# Quasi-ballistic drain current at fixed virtual-source charge

**Result.** Let an n-channel transistor of width $W$ hold the mobile areal charge $Q$ at the top of its source–channel barrier, the virtual source. For nondegenerate electrons with transmission $\mathcal T$ between the barrier top and the drain, the drain current is

$$
I_d = W Q v_T\,\frac{\mathcal T\,(1-e^{-u})}{2-\mathcal T+\mathcal T e^{-u}},\qquad u=\frac{qV_{ds}}{k_BT},\qquad v_T=\sqrt{\frac{2k_BT}{\pi m}} .
$$

At fixed $Q$ and $\mathcal T$ it saturates for $u\to\infty$ at

$$
I_{sat}=W Q v_T\,\frac{\mathcal T}{2-\mathcal T}.
$$

## Conventions and premises

The charge $q$ is positive, $Q=qn$ is the magnitude of the electron charge per area, and $V_{ds}\ge 0$. Current counts as positive when it enters the drain terminal, so electrons then move from source to drain, along $+x$. $T$ is the temperature and $\mathcal T$ the transmission. Fluxes are numbers of electrons per time and per width.

1. One subband with isotropic mass $m$ and total spin and valley degeneracy $g$ carries the current. Its edge $U(x)$ has the maximum $E_0$ at the virtual source, $x=0$. There is no tunnelling below $E_0$.
2. Source and drain are reservoirs at temperature $T$ with electrochemical potentials $\mu_S$ and $\mu_D=\mu_S-qV_{ds}$. Their states have the Boltzmann occupation $e^{(\mu-E)/k_BT}$.
3. Electrons from the source reach $x=0$ without scattering. Scattering takes place in a region $0<x<\ell$. Beyond it, motion to and from the drain is free of scattering.
4. A scattering event reverses $k_x$ and preserves $k_y$ and the energy. The region transmits the fraction $\mathcal T$ of the electrons incident from either side and returns the fraction $1-\mathcal T$. This fraction is independent of energy.

## Proof

### Step 1: the flux injected by the source

At the barrier top, $E=E_0+\hbar^2(k_x^2+k_y^2)/2m$. Electrons with $k_x>0$ come from the source. With $z=e^{(\mu_S-E_0)/k_BT}$, their density and flux are

$$
n_+=\frac{gz}{4\pi^2}\int_0^\infty\! dk_x\int_{-\infty}^{\infty}\! dk_y\; e^{-\hbar^2(k_x^2+k_y^2)/2mk_BT},
$$

$$
a=\frac{gz}{4\pi^2}\int_0^\infty\! dk_x\,\frac{\hbar k_x}{m}\int_{-\infty}^{\infty}\! dk_y\; e^{-\hbar^2(k_x^2+k_y^2)/2mk_BT}.
$$

The $k_y$ integral is $\sqrt{2\pi mk_BT}/\hbar$ in both. The $k_x$ integral is half of this value in $n_+$ and equals $k_BT/\hbar$ in $a$. Hence

$$
n_+=\frac{N_2}{2}\,z,\qquad N_2=\frac{g\,m k_BT}{2\pi\hbar^2},\qquad
\frac{a}{n_+}=\frac{k_BT/\hbar}{\tfrac12\sqrt{2\pi mk_BT}/\hbar}=\sqrt{\frac{2k_BT}{\pi m}}=v_T .
$$

Thus $v_T$ is the mean of $v_x$ over the electrons that move in one direction. It is the unidirectional thermal velocity.

### Step 2: the flux offered by the drain

Let $\varepsilon=U(x)+\hbar^2k_x^2/2m$ be the longitudinal energy. At any fixed $x$,

$$
\frac{\hbar |k_x|}{m}\,d|k_x|=\frac{d\varepsilon}{\hbar},
$$

so the flux per interval of $\varepsilon$ depends on the occupation and not on the local band edge. Drain electrons with $\varepsilon<E_0$ cannot pass the barrier top and return to the drain. Those with $\varepsilon>E_0$ form an incident flux $b$ given by the same integral as $a$, with $\mu_D$ in place of $\mu_S$. Therefore

$$
b=a\,e^{-(\mu_S-\mu_D)/k_BT}=a\,e^{-u}.
$$

### Step 3: the net flux

At $x=0$ the flux towards the drain is $a$. The flux towards the source consists of returned source electrons and transmitted drain electrons:

$$
J_-=(1-\mathcal T)\,a+\mathcal T\,b .
$$

The net flux is

$$
J=a-J_-=\mathcal T(a-b)=\mathcal T a\,(1-e^{-u}).
$$

### Step 4: the charge

By premise 4, the occupation of the states with $k_x<0$ at $x=0$ is

$$
\left[(1-\mathcal T)+\mathcal T e^{-u}\right]e^{(\mu_S-E)/k_BT}.
$$

It has the same dependence on energy as the occupation for $k_x>0$. The ratio of flux to density is therefore again $v_T$, and $n_-=J_-/v_T$. The total charge is

$$
Q=q(n_++n_-)=\frac{q\,(a+J_-)}{v_T}=\frac{q\,a}{v_T}\left(2-\mathcal T+\mathcal T e^{-u}\right).
$$

### Step 5: elimination of the injected flux

Solving for $a$ gives

$$
a=\frac{Qv_T}{q\,(2-\mathcal T+\mathcal T e^{-u})}.
$$

Inserting this into $I_d=qWJ=qW\mathcal T a(1-e^{-u})$ yields the stated current. For $u\to\infty$ the exponentials vanish, which leaves $I_{sat}$. $\blacksquare$

## Consequences

**Monotonic rise.** With $s=\mathcal T(1-e^{-u})$ the result reads

$$
I_d=WQv_T\,\frac{s}{2-s},\qquad \frac{d}{ds}\,\frac{s}{2-s}=\frac{2}{(2-s)^2}>0 .
$$

At fixed $Q$ the current grows with $V_{ds}$ for $\mathcal T>0$, and with $\mathcal T$ for $V_{ds}>0$.

**Small drain bias.** To first order in $u$, $s=\mathcal T u$ and the denominator is 2, so

$$
I_d\simeq WQv_T\,\frac{\mathcal T}{2}\,\frac{qV_{ds}}{k_BT}.
$$

**Ballistic limit.** For $\mathcal T=1$ the current is $I_d=WQv_T\tanh(u/2)$, with the saturation value $WQv_T$.

**Approach to saturation.** Put $r=\mathcal T/(2-\mathcal T)$. Then $I_d/I_{sat}=(1-e^{-u})/(1+re^{-u})$. Setting this ratio equal to $f$, with $0<f<1$, and solving for $e^{-u}$ gives

$$
V_f=\frac{k_BT}{q}\,\ln\frac{1+fr}{1-f}.
$$

**Meaning of fixed charge.** As $u$ rises from 0 to infinity, the drain's contribution to $Q$ disappears. Step 5 shows that $a$ must then grow by the factor $2/(2-\mathcal T)$. Since $a\propto z$, the barrier top moves down relative to $\mu_S$ by $k_BT\ln[2/(2-\mathcal T)]$.

## Transmission of a uniform scattering layer

Let $U=E_0$ throughout $0<x<\ell$, and let an electron moving in either direction be reversed with probability $dx/\lambda$ in a distance $dx$. The two directed fluxes then obey

$$
\frac{dJ_+}{dx}=\frac{dJ_-}{dx}=-\frac{J_+-J_-}{\lambda}.
$$

The difference $J=J_+-J_-$ is constant, so both fluxes are linear in $x$. The boundary values $J_+(0)=a$ and $J_-(\ell)=b$ give $J_-(0)=b+J\ell/\lambda$. Hence

$$
J=a-b-\frac{J\ell}{\lambda}
\quad\Longrightarrow\quad
J=\frac{\lambda}{\lambda+\ell}\,(a-b),\qquad \mathcal T=\frac{\lambda}{\lambda+\ell}.
$$

## Numerical illustration

Consider a model of a silicon nMOS transistor with a gate length of 30 nm and a width of 1000 nm at 300 K. The virtual-source electron density is held at 2 × 10¹¹ cm$^{-2}$, and the drain bias is 0.05 V.

The model parameters are assumed: a mass of 0.2 free-electron masses, a degeneracy $g$ of 4, a scattering layer of length $\ell$ = 10 nm within the gate length, and a backscattering length $\lambda$ = 15 nm. Both lengths are held independent of drain bias. The currents below are those of this model.

| Quantity | Value |
|---|---|
| Transmission $\mathcal T$ | 0.600 |
| Thermal velocity $v_T$ | 1.20 × 10⁵ m/s |
| Charge $Q$ | 3.20 × 10⁻⁸ C/cm$^2$ |
| Reduced bias $u$ | 1.93 |
| Drain current $I_d$ | 1.33 × 10⁻⁵ A |
| Saturation current $I_{sat}$ | 1.65 × 10⁻⁵ A |

The drain current at this bias is the fraction 0.806 of its saturation value. The fraction 0.9 is reached at $V_f$ = 0.0680 V.

The drain current rises steeply at small bias and then levels off, and a longer scattering layer lowers the whole curve. The plot shows $I_d$ against $V_{ds}$ for three layer lengths $\ell$, with the charge $Q$ of the table, $\lambda$ = 15 nm, $W$ = 1000 nm and $T$ = 300 K held fixed. The vertical line marks the drain bias of the example, 0.05 V, where the current is still below saturation.

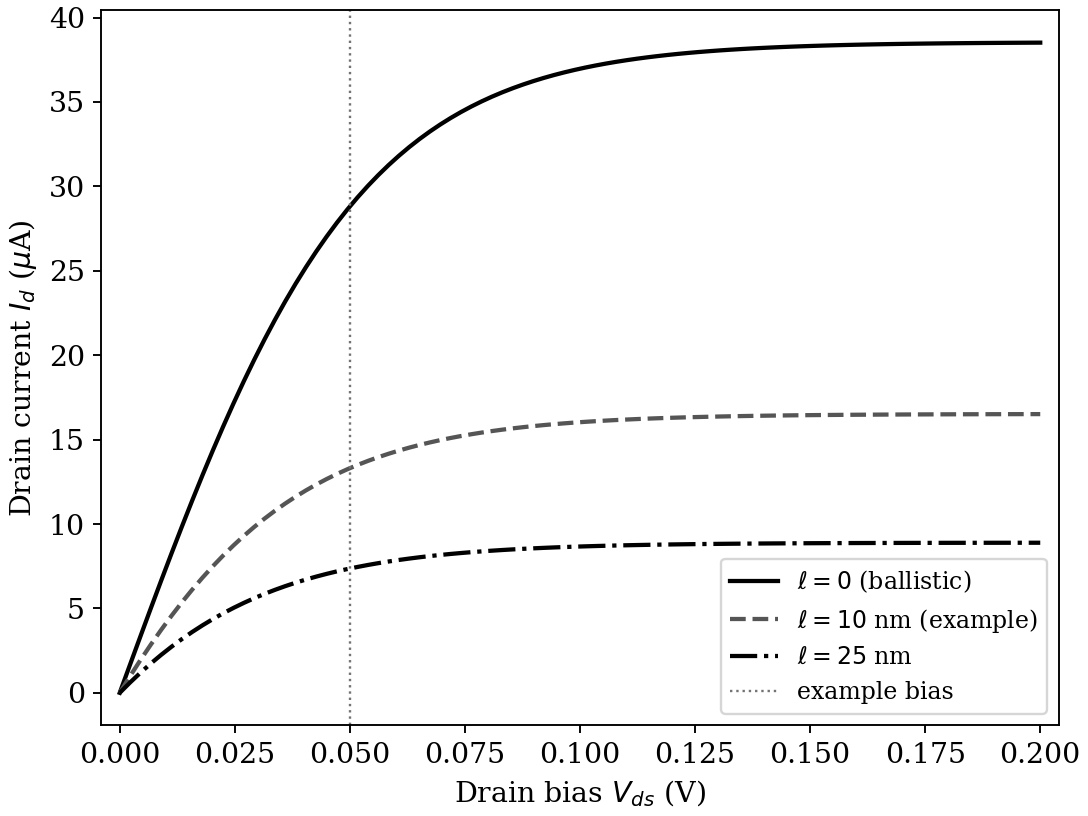

The nondegenerate premise can be checked from $n_+=N_2z/2$ and Step 5, which give

$$
z=\frac{2n}{N_2\,(2-\mathcal T+\mathcal T e^{-u})}.
$$

Here $z$ = 0.0623. The Boltzmann occupation exceeds the Fermi occupation by the relative amount $e^{(\mu_S-E)/k_BT}\le z$ for source electrons at the barrier top, which is below one tenth in this example.